PROBLEM

Dissolved Ni is captured by defect complexes in a model of heavily precipitated Si. Each complex is a sphere of diameter 1 µm, and there are N = 10¹⁰ cm⁻³ of them, counted per total volume. The Ni diffusivity is an assumed constant, D = 10⁻⁶ cm²/s. At t = 0 the Ni concentration is uniform between the complexes. Every Ni atom that reaches a complex is held there, the complexes keep their size, and no field acts on the Ni.

(a) Find the slowest decay rate of the dissolved Ni, and compare it with the Ham rate 4πDr₀N and with the first finite-cell correction to it.
(b) Find the time at which a fraction f = 0.01 of the Ni is still dissolved.

SOLUTION, AS COMMENTS IN THE MARGIN

1. On "a cell of radius R"

The crystal is replaced by equal spherical cells, one per complex, with the sink at the centre. A cell includes its sink, so 4πR³/3 = 1/N. Neighbouring cells are alike, so no net Ni crosses the outer surface. Here

r₀ = 0.500 µm,
R = [3/(4πN)]^(1/3) = 2.88 µm,
ε = r₀/R = 0.174.

The conditions on the concentration c(r,t) are c = 0 at r = r₀ (perfect sink) and ∂c/∂r = 0 at r = R (no flux).

2. On "the solution is a sine"

The uniform start is spherically symmetric, so c depends on r and t alone. Insert c = φ(r) exp(−λt) into the diffusion equation:

(1/r²) d/dr(r² dφ/dr) = −k²φ, with λ = Dk².

Multiply by r²φ and integrate from r₀ to R. The boundary terms vanish, which leaves

k² ∫ r²φ² dr = ∫ r²(dφ/dr)² dr.

The right side is positive, because a constant φ that vanishes at r₀ is zero everywhere. Hence k² > 0. With u = rφ the equation becomes u″ = −k²u, and u(r₀) = 0 selects

φ = sin[k(r − r₀)]/r.

3. On "tan[k(R − r₀)] = kR"

The no-flux condition applies to φ, not to u. Since dφ/dr = u′/r − u/r², it reads R u′(R) = u(R), or

kR cos[k(R − r₀)] = sin[k(R − r₀)].

The cosine cannot vanish here, since the sine would then have to vanish too. Division by it gives

tan[k(R − r₀)] = kR.

Setting u′(R) = 0 instead would drop the term u/r² and give a different equation.

4. On "the slowest root"

Write x = kR. The roots obey

h(x) = (1 − ε)x − arctan x = nπ, n = 0, 1, 2, …

The function h starts at zero with slope −ε, is convex for x > 0 because h″ = 2x/(1 + x²)², and grows without bound. It therefore dips below zero, returns to zero once at x₁ > 0, and rises from there on. So n = 0 gives the smallest positive root x₁, and each larger n gives one larger root. The root x = 0 gives φ = 0 and is no mode.

5. On "9r₀/(5R)"

For n = 0 the root condition is ε = 1 − (arctan x)/x. Let y = x². For small x the arctangent series gives

ε = y/3 − y²/5 + O(y³),
y = 3ε + (3/5)y² + O(y³).

To first order y = 3ε. Put this into the quadratic term:

y = 3ε + (27/5)ε² + O(ε³) = 3ε[1 + 9ε/5 + O(ε²)].

Since λ₁ = Dy/R²,

λ₁ = (3Dr₀/R³)[1 + 9r₀/(5R) + O(r₀²/R²)], for r₀ ≪ R.

The prefactor is the Ham rate: 1/R³ = 4πN/3 turns 3Dr₀/R³ into 4πDr₀N.

6. Numbers for part (a)

The Ham rate is

λ_H = 3 × (10⁻⁶ cm²/s) × (5.00 × 10⁻⁵ cm) / (2.88 × 10⁻⁴ cm)³ = 6.28 s⁻¹.

The first correction multiplies it by 1 + 9ε/5 = 1.31, which gives 8.25 s⁻¹.

The root of the full equation is x₁ = 0.8584, so k₁ = x₁/R = 0.298 µm⁻¹ and

λ₁ = Dk₁² = 8.89 s⁻¹.

This is 1.41 times the Ham rate. The two-term formula lies below λ₁ by 7.21 % in this cell, so part (b) uses the root.

The curves for the full root and the two-term formula run together at small r₀/R and separate as the sink takes up more of the cell, with the root on the upper side. Both rates are plotted against r₀/R as multiples of the Ham rate, so D cancels. The vertical line marks the present cell, ε = 0.174, where the gap between the curves is already visible.

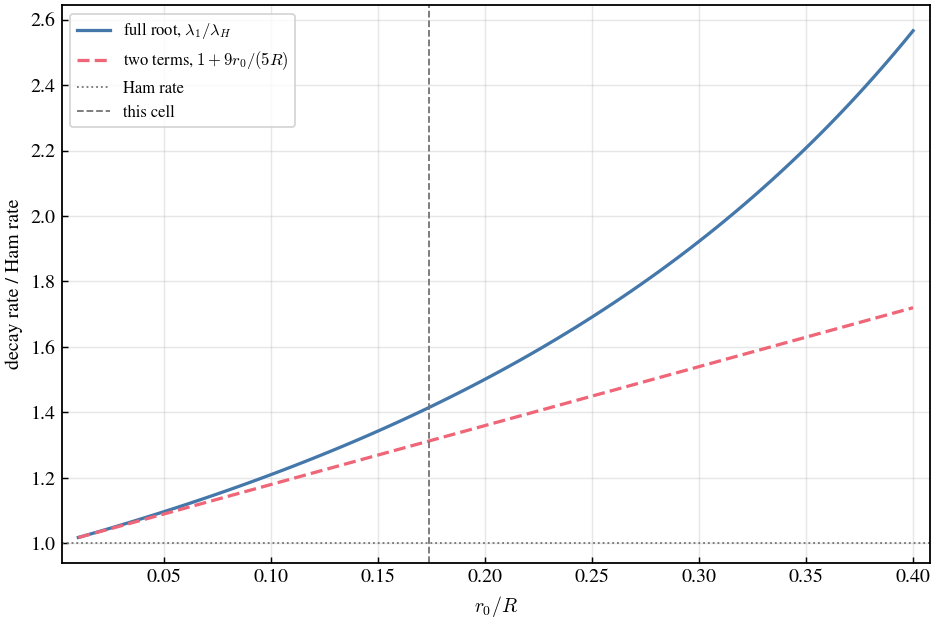

7. On "the decay is exponential"

A uniform start is not the slowest mode, so the weight of that mode is needed. The modes φₙ, now numbered n = 1, 2, … from the slowest, are orthogonal with weight r² and complete for these boundary conditions. Expanding the uniform start in them gives the dissolved fraction

q(t) = Σ Aₙ exp(−λₙt), Aₙ = Iₙ²/(MₙV),

with Iₙ = ∫ r²φₙ dr, Mₙ = ∫ r²φₙ² dr and V = (R³ − r₀³)/3, all integrals running from r₀ to R. Each Aₙ is positive or zero, and their sum is q(0) = 1.

For Iₙ, integrate the mode equation once. The flux at R vanishes and φₙ′(r₀) = kₙ/r₀, so kₙ²Iₙ = r₀²φₙ′(r₀) = kₙr₀ and

Iₙ = r₀/kₙ.

For Mₙ, integrate sin²[kₙ(r − r₀)]. The root condition gives sin[2kₙ(R − r₀)] = 2kₙR/(1 + kₙ²R²), hence

Mₙ = ½[R − r₀ − R/(1 + kₙ²R²)].

Together, with yₙ = (kₙR)²,

Aₙ = 6ε² / {yₙ(1 − ε³)[1 − ε − 1/(1 + yₙ)]}.

For the slowest mode A₁ = 0.9848.

8. Numbers for part (b)

Keep the slowest mode and set A₁ exp(−λ₁t) = f:

t = ln(A₁/f)/λ₁ = ln(98.5)/(8.89 s⁻¹) = 0.516 s.

The omitted modes add at most (1 − A₁) exp(−λ₂t). The next root is x₂ = 5.48, so λ₂ = Dx₂²/R² = 363 s⁻¹, and at the time found this bound is smaller than f³. The dissolved fraction at that time thus lies between f and f + f³.

The Ham rate with unit weight would give ln(1/f)/λ_H = 0.733 s, which is longer by a factor of 1.42.

ANSWER

(a) λ₁ = 8.89 s⁻¹, against 6.28 s⁻¹ from the Ham rate and 8.25 s⁻¹ with the first correction.
(b) t = 0.516 s.

Both results belong to the model with the assumed D. Every rate is proportional to D and every time to 1/D, while the ratio λ₁/λ_H depends on r₀/R alone.